# How long does it take to coat a hole?

I want to line a narrow round hole with a single layer of atoms. The gas is so thin that its molecules fly from wall to wall without meeting each other. Every one of them has to come in through the mouth. So how long must we wait, at the very least?

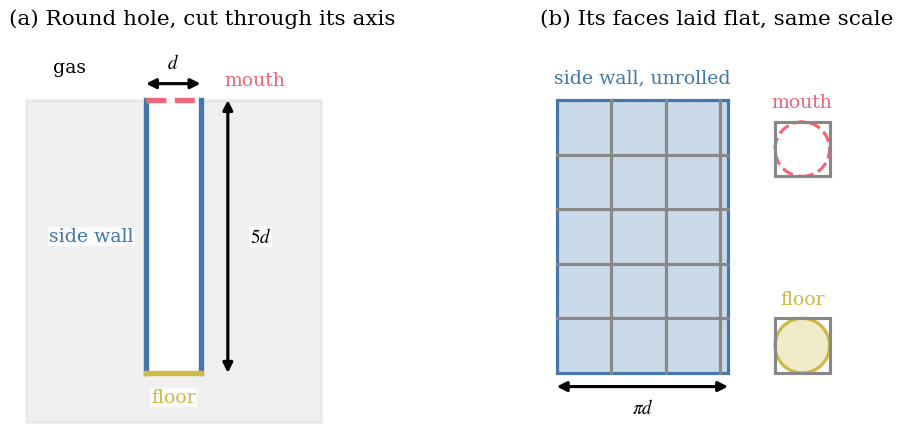

## Count the squares

Look at the right-hand panel. Each grey square has side $d$, the width of the hole. Count the whole squares on the blue wall, then add the sliver at its right edge, which is worth about 0.7 of a square.

Now the red mouth. Its circle fills $\pi/4$, or about 0.79, of its square. Divide your wall count by that, and add one for the yellow floor, which is the same size as the mouth. Write that number down: it is how many mouthfuls of area the gas must cover.

## Turn area into time

In our model, 1.76 molecules arrive per second on each square nanometre of the mouth. Each square nanometre of wall has 4.4 sites. A molecule splits in two on landing and fills two sites, so 2.2 molecules are enough. If none were wasted, a flat patch would be full in $2.2/1.76 = 1.25$ seconds.

Multiply that by your number. You should get about 26 seconds.

Notice that $d$ has cancelled. Make the hole twice as wide and twice as deep, and the answer stays the same.

## Where do the others go?

Now let molecules stick whenever they hit an empty site, but bounce off filled ones. The model then gives 78 seconds, three times our minimum. So, averaged over the whole filling, only about one molecule in three that enters is kept.

Follow the white channel in the left-hand panel. The wall near the mouth fills first. Later molecules must bounce past it to reach bare wall further down, and many bounce back out through the red dashed line instead.

Timing: the run behind this took 0.19 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
